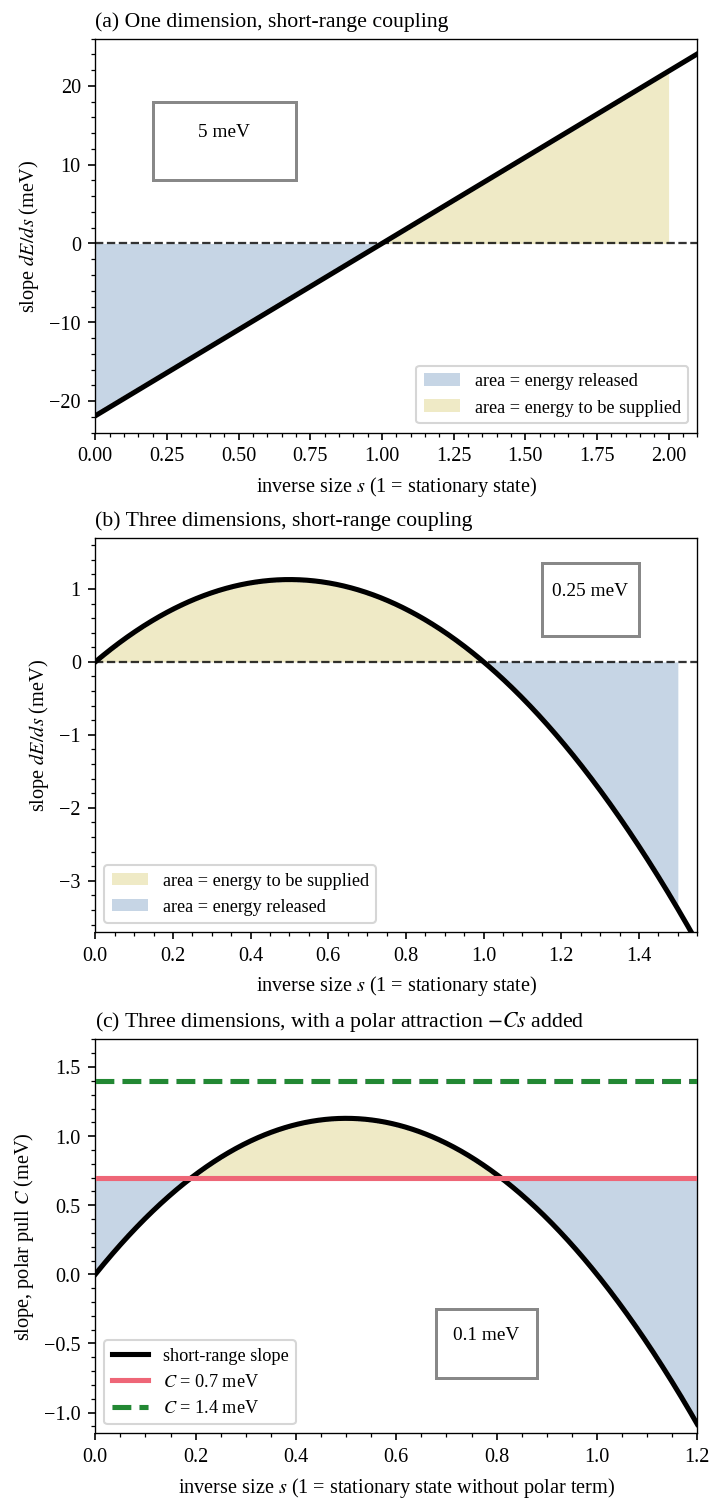

**Exercise**

A carrier can lower its energy by deforming the lattice around itself. In a static continuum model, let its state shrink at fixed shape: $s$ is the inverse size, and the fully spread-out state, $s=0$, has energy $E=0$. Panel (a) describes a carrier on an isolated chain, panels (b) and (c) a heavier carrier in a solid. The grey boxes give the scale for areas. In (c), a polar attraction adds $-Cs$ to the energy; the black curve leaves this term out.

1. In (a), the carrier starts spread out. What is its energy at $s=1$, and must any energy be supplied on the way?
2. In (b), how much energy takes the carrier from $s=0$ to $s=1$? Is its energy at $s=1.5$ below that of the free carrier?
3. In (c), take $C=0.7$ meV. Which wide state is stable, and what barrier separates it from compact states?
4. At what $C$ does the barrier on this path vanish? Compare the fraction of this value reached in part 3 with the fraction of the barrier in (b) that survives.

**Solution**

**1.** The slope is negative all the way to $s=1$, so nothing need be supplied. The blue triangle has base 1 and height about 22 meV, giving $E(1)\approx-\tfrac12(22)=-11$ meV.

**2.** Now the first area is yellow. A parabolic arch covers two thirds of its enclosing rectangle, so the cost is $\tfrac23(1)(1.13)\approx0.75$ meV, or three grey boxes.

For the blue area, read the slope at $s=1$, 1.25 and 1.5: about 0, $-1.4$ and $-3.4$ meV. Simpson's rule, exact for a parabola, gives

$$\frac{0.5}{6}\,[0+4(-1.4)-3.4]=-0.75\ \text{meV}.$$

The areas cancel: at $s=1.5$ the carrier is only level with the free state. It must shrink further to gain energy.

**3.** The total slope is the black curve minus $C$, so the salmon line becomes the new zero. At the left crossing, $s\approx0.19$, the total slope turns from negative to positive: a minimum, the wide polaron. The right crossing, $s\approx0.81$, is the top of the barrier. The yellow cap between them gives

$$\tfrac23(0.81-0.19)(1.13-0.70)\approx0.18\ \text{meV}.$$

**4.** The barrier vanishes when the line touches the top of the arch, at $C_*\approx1.13$ meV. The green line lies above it, so that path is downhill throughout.

In part 3, $C/C_*\approx0.62$, yet only $0.18/0.75\approx0.24$ of the barrier survives. Raising the line lowers the cap's height and also narrows its base, which varies as the square root of the height. Hence

$$\frac{B(C)}{B(0)}=\left(1-\frac{C}{C_*}\right)^{3/2},$$

where $B$ is the barrier measured from the wide minimum.

With the polar term, another shape might offer a lower pass. These are also static energies, not activation energies: this heavy carrier is too slow for the lattice to be treated as static.